# Why the error of an averaged alloy falls as a power law

Put atoms A and B on two coupled sites, each with equal probability. An atom is described by its inverse scattering strength $m$, and the coupling $g$ carries waves between the sites. We want to replace both atoms by one effective scatterer, $m_c$, that reproduces the average of $\tau^{00}$, the total scattering that starts and ends on one site. This model is small enough to average exactly, so the error of any choice can be calculated.

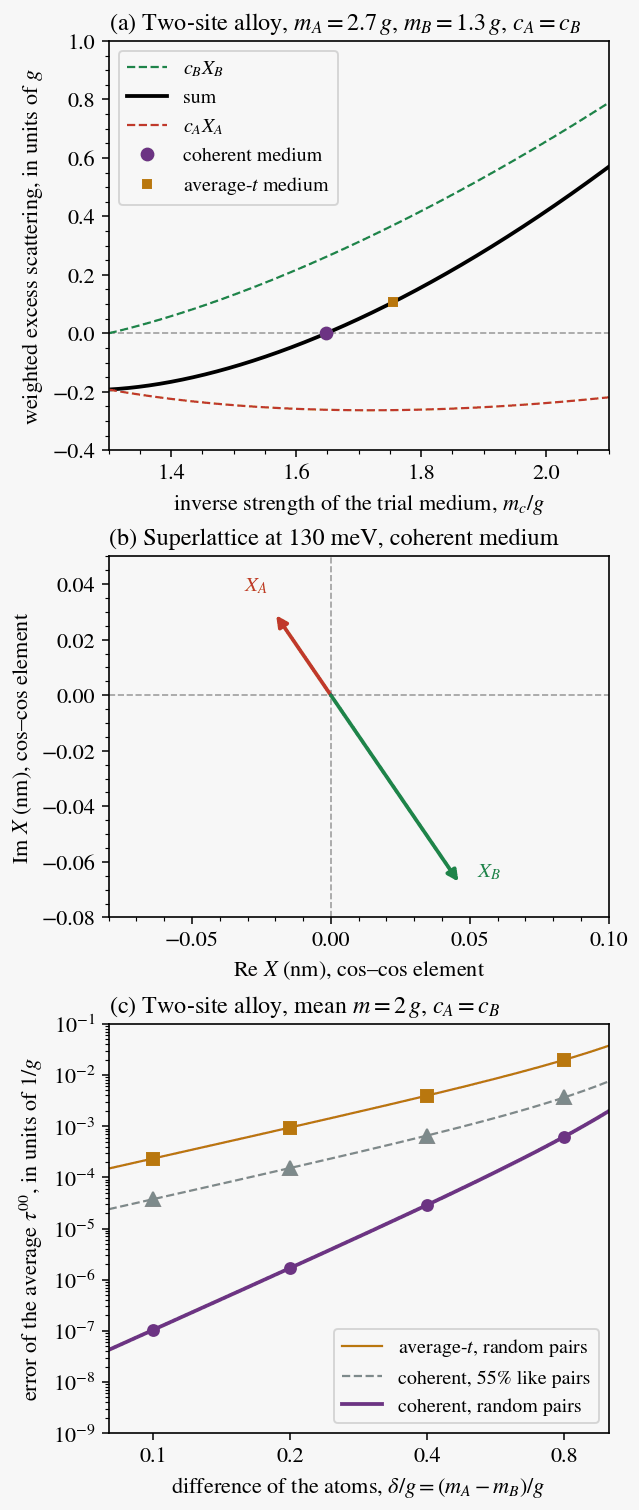

**Step 1: balance one site.** Place a real atom in the effective medium. It scatters by an excess $X_A$ or $X_B$ relative to the scatterer it replaced. In panel (a), the coherent medium sits where the weighted excesses add to zero. The average-$t$ medium averages isolated atoms, ignoring trips to the other site, and leaves a remainder.

Panel (b) shows the same balance for a model semiconductor superlattice with two well widths in random order. Its excesses are complex, so the arrows must point in opposite directions, and the rarer well needs the longer arrow. Their length ratio gives you the composition.

**Step 2: count the visits.** The remaining error comes from waves bouncing between sites 0 and 1. Successive scatterings alternate, giving products such as $X_0X_1$, $X_0X_1X_0$ and $X_0X_1X_0X_1$.

If the sites are independent and $\langle X\rangle=0$, any product in which a site appears only once averages to zero. That removes the first two. The third contains $X_0^2X_1^2$ and survives. Each $X$ is proportional to the atomic difference $\delta=m_A-m_B$ when $\delta$ is small, so the error grows as $\delta^4$.

Test this on the purple line in panel (c): from $\delta/g=0.1$ to $0.2$, it should rise by $2^4=16$, a little more than one decade. Over the same step, the orange line rises only about fourfold. Its medium misjudges $m_c$ by an amount of order $\delta^2$, and the error inherits that power. Towards the right, higher powers of $\delta$ bend the curves upward.

**Step 3: let the atoms notice each other.** For the grey line, 55% of pairs are alike instead of 50%. The medium is still balanced on each site, but $\langle X_0X_1\rangle$ no longer vanishes. Like pairs contribute positive products and unlike pairs negative ones, and the surplus restores a $\delta^2$ error. Compare the grey slope with the orange one.

**Use it: 51% like pairs.** The pair contribution is proportional to the excess over 50%, so it is now one fifth as large. At $\delta/g=0.2$, the grey marker reads about $1.5\times10^{-4}$, almost all of it from pairs. The new error is therefore about $3\times10^{-5}$.

Now halve $\delta$. The $\delta^2$ law predicts about $8\times10^{-6}$. Compare that with the purple marker at $0.1$: a one-point bias in the pairs outweighs all the error left in the random alloy, by a factor of more than fifty.